# The cost of localizing an electron, read from two areas

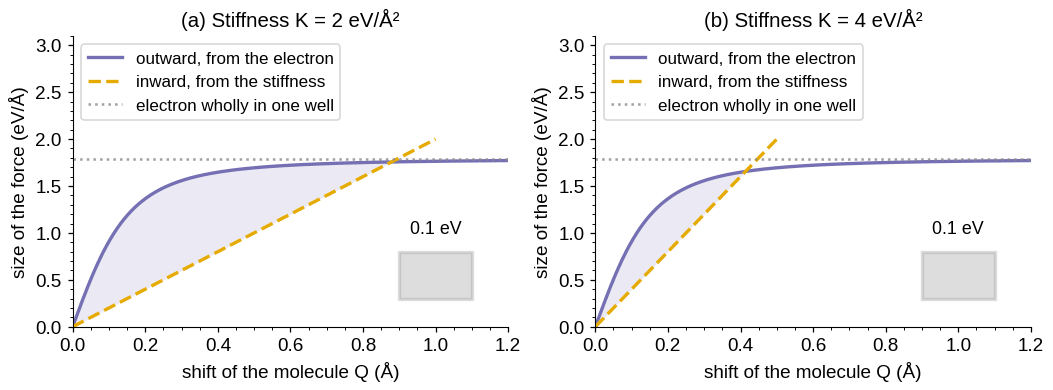

A self-trapped exciton in KCl is modelled here as a Cl₂⁻ molecule, shifted by $Q$ from its centred position, and an electron shared between two effective one-dimensional wells. Two electron states are kept, with coupling linear in $Q$. The parameters are chosen, so the energies below are not predictions for KCl.

## Readings

The grey box sets the scale for areas. The triangle is bounded by the dotted line, the dashed line and the vertical axis.

| Reading | (a) | (b) |
|---|---:|---:|
| Shift at the crossing (Å) | 0.88 | 0.41 |
| Force at the crossing (eV/Å) | 1.75 | 1.65 |
| Triangle (eV) | 0.8 | 0.4 |
| Shaded area (eV) | 0.5 | 0.15 |
| Triangle minus shaded area (eV) | 0.3 | 0.25 |

Shifts are good to about 0.02 Å, forces and areas to about 0.05 in their units.

## A nearly fixed cost

The shaded area is the energy gained by moving off centre. The triangle is what the gain would be if the electron sat wholly in one well from the start. Doubling the stiffness halves the triangle, but the difference hardly changes, so the gain falls by roughly a factor of three.

That difference reflects the cost of giving up the sharing between wells. Its full value is the whole area between the dotted line and the solid curve, continued to large $Q$. This equals $t$, half the even–odd level splitting of the centred molecule, which is plotted nowhere.

Count that strip in grey boxes up to the right edge, then add about 0.02 eV for the tail beyond it. Twice the result is the splitting.

The curve's shape gives a second estimate. The solid curve reaches $1/\sqrt2$ of the dotted level, about 1.27 eV/Å, where $gQ=t$, with $g=1.79$ eV/Å the dotted level itself. Read $Q$ there and multiply by $g$: the two values of $t$ should agree within your reading error.